Suppose a junction has to keep the electric field above some required strength $F$, for instance so that carriers are swept out quickly, over as wide a zone as possible. You can put an undoped layer between the p side and the n side, and three thicknesses are on offer. The figure shows the calculated fields for a made-up semiconductor at 325 K with no bias applied; the doping on either side is the same in all three designs.

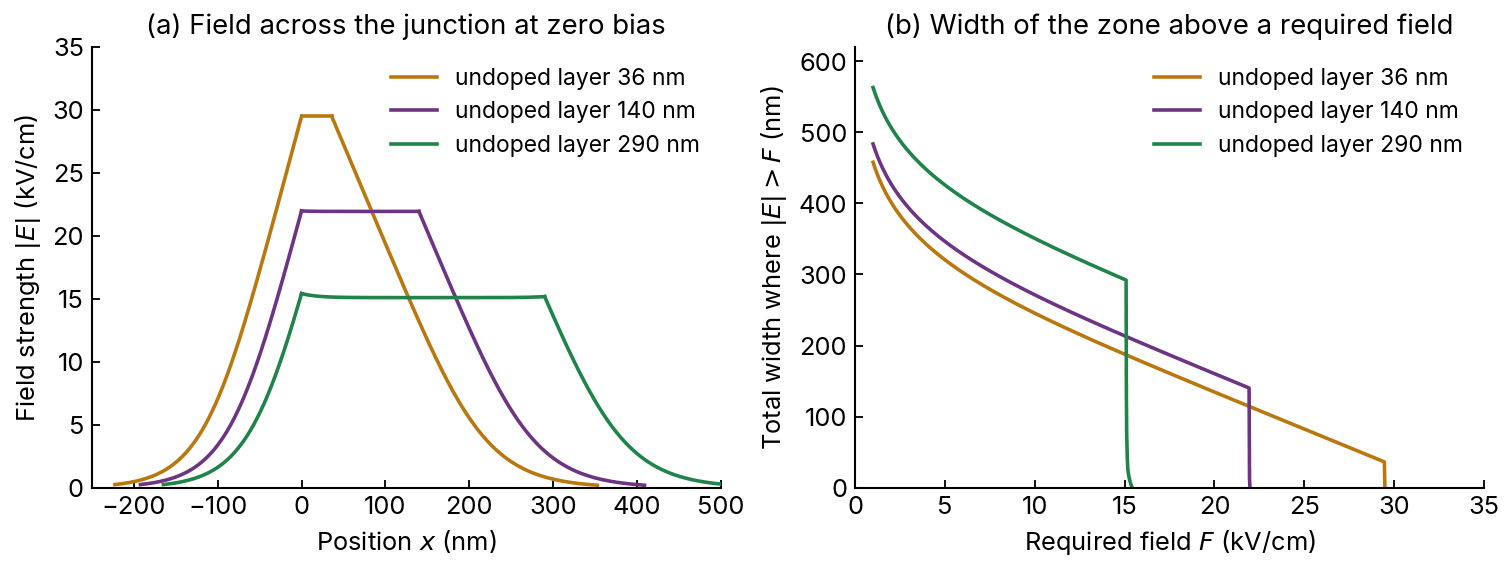

**Step 1: Link the panels with a horizontal cut.** In panel (a), draw a level line at 10 kV/cm. It meets the orange curve near $x=-85$ nm and again near 160 nm, so the zone above that field is about 245 nm wide. Now find 10 kV/cm on the horizontal axis of panel (b): the orange curve stands at that height. Every point in (b) is the length of such a cut.

**Step 2: Read the cliffs.** Each curve in (b) ends in an almost vertical drop. Its position is the field on the plateau in (a), and the height of its upper edge is close to the thickness of the undoped layer. With almost no charge in that layer, the field there is nearly constant, so raising $F$ past the plateau removes the whole layer from the count at once.

Look at the foot of the green drop, which bends slightly to the right. It comes from the small rise at the left end of the green plateau, where holes spill in from the p side. The peak field therefore slightly overstates what most of the layer delivers.

**Step 3: Read the slopes.** To the left of its cliff, each curve has a nearly straight stretch, and these stretches run parallel. Here the zone is shrinking in the doped flanks, where the dopant charge fixes how fast the field falls with distance. On the orange curve, the width goes from about 188 nm at 15 kV/cm to 36 nm at 29.5 kV/cm:

$$\frac{188-36}{29.5-15}\approx 10.5\ \text{nm per kV/cm}.$$

This slope tells you what a thicker layer really buys. Going from orange to purple adds $140-36=104$ nm of undoped material, but lowers the plateau by about 7.5 kV/cm. The flanks above any given $F$ on the shared straight stretch then lose about $7.5\times10.5\approx79$ nm. The net gain is only about 25 nm, which you can check as the vertical gap between the two curves at 15 kV/cm.

**Step 4: See why no design wins everywhere.** The area under each field curve in (a) is the built-in voltage, 0.61 V for all three, because it depends on the doping of the two sides and not on the layer between them. Panel (b) slices the same area the other way, so its curves, continued to $F=0$, also enclose equal areas. A curve that lies higher over one range of $F$ must lie lower over another.

**Step 5: Choose.** Place a vertical ruler at your required field in (b) and take the highest curve it meets.

| Required field | Widest zone |
|---|---|
| below the green cliff | 290 nm layer |
| between the green and purple cliffs | 140 nm layer |
| between the purple and orange cliffs | 36 nm layer |

The lead changes hands at the cliffs, which gives a short rule: among these three, take the thickest layer whose plateau still clears the requirement. Try it for 18 kV/cm. The ruler misses one design altogether, and the better of the other two leads by only a modest margin.

**Step 6: Check the distance to the cliff.** The highest curve may also be the most fragile choice. At a requirement of 14.5 kV/cm, green wins clearly, but its cliff is close by. A forward bias of just 0.09 V lowers the peak field of the 290 nm design to 13.6 kV/cm, and then no part of it meets the requirement. If the bias may drift that way, compare the designs again at the least favourable bias: the cliffs move with the voltage, and the boundaries in the table move with them.

Time and hardware: the run behind this took 0.04 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
